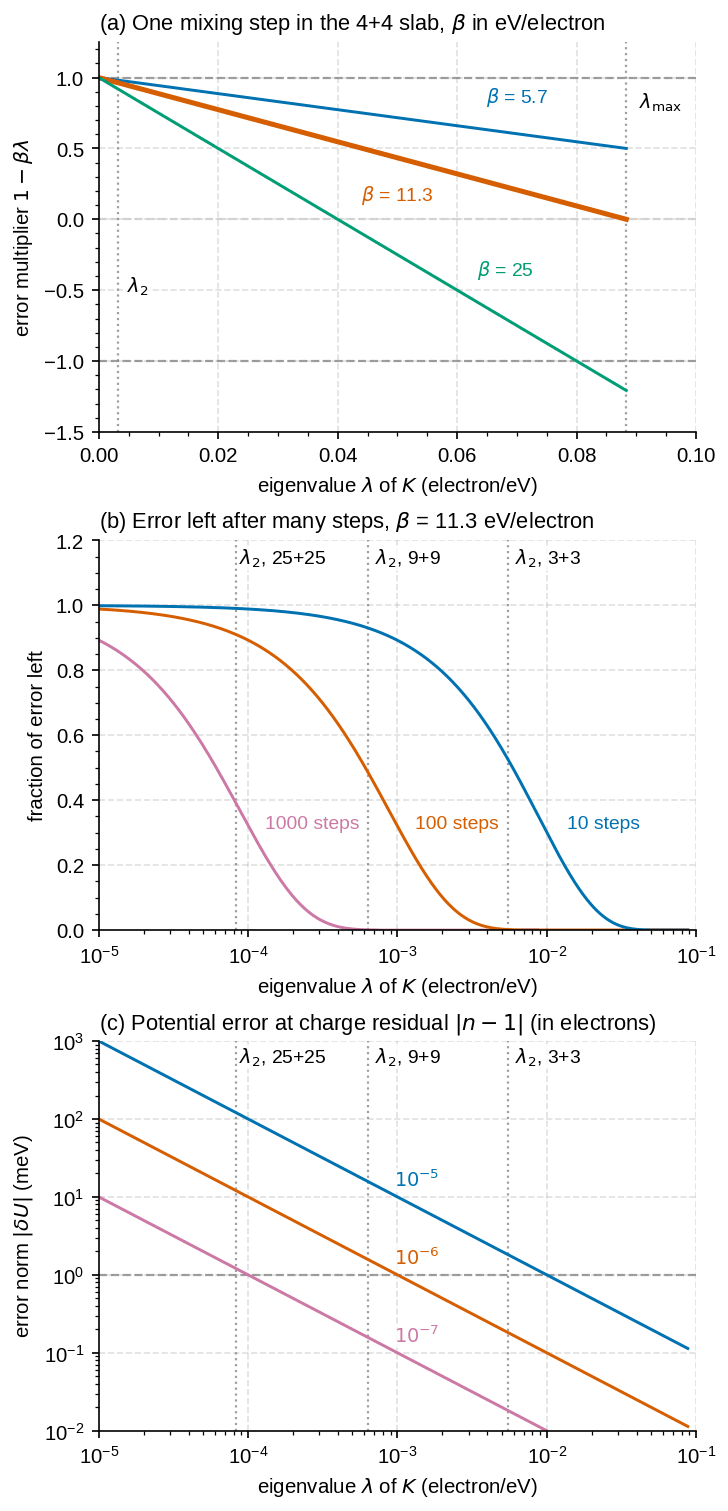

You can get both a stopping tolerance and a step count from this. Suppose your slab has 9+9 layers (semiconductor + oxide, a tight-binding model) and you want its layer potentials $U$ converged to 1 meV.

The algorithm raises the potential energy of any layer holding too many electrons: $U_i \leftarrow U_i + \beta(n_i-1)$, where $n_i$ is the electron number per spin and 1 means neutral. The matrix $K$ says how strongly the charges respond to the potentials. Its smallest nonzero eigenvalue, $\lambda_2$, belongs to the error that is hardest to notice and slowest to remove.

**When to stop: panel (c).** Go down the 9+9 dotted line to the dashed 1 meV level. You land between two sloping lines. Take the lower one's label as your tolerance on the norm of $n-1$ over all layers. Now repeat this on the 25+25 line: the same tolerance just misses. The thicker slab needs a stricter charge test for the same potential accuracy.

**How long it takes: panel (b).** On the 9+9 line, the 100-step curve shows that roughly half of the slowest error is left. Going from 1 eV to 1 meV is a factor of 1000, or about ten halvings, so budget about 1000 steps.

**Can a larger $\beta$ save you? Panel (a), for a 4+4 slab.** Only a little. At the right-hand end, the $\beta=25$ line has dropped below $-1$: that error changes sign and grows at every step. The limit is $2/\lambda_{\max} \approx 2/0.088 \approx 23$ eV/electron, only twice the 11.3 used in (b). Meanwhile, at $\lambda_2$ all three lines are still close to 1.

So for thick slabs I'd change the method rather than tune $\beta$. Newton's method uses the whole of $K$ to choose each step, and in this 9+9 slab it converged in 3 to 6 steps from widely different starts. Keep the tolerance from (c), though: read at $\lambda_2$, it covers the worst case, a residual made up entirely of the slowest error, so it is safe for either method.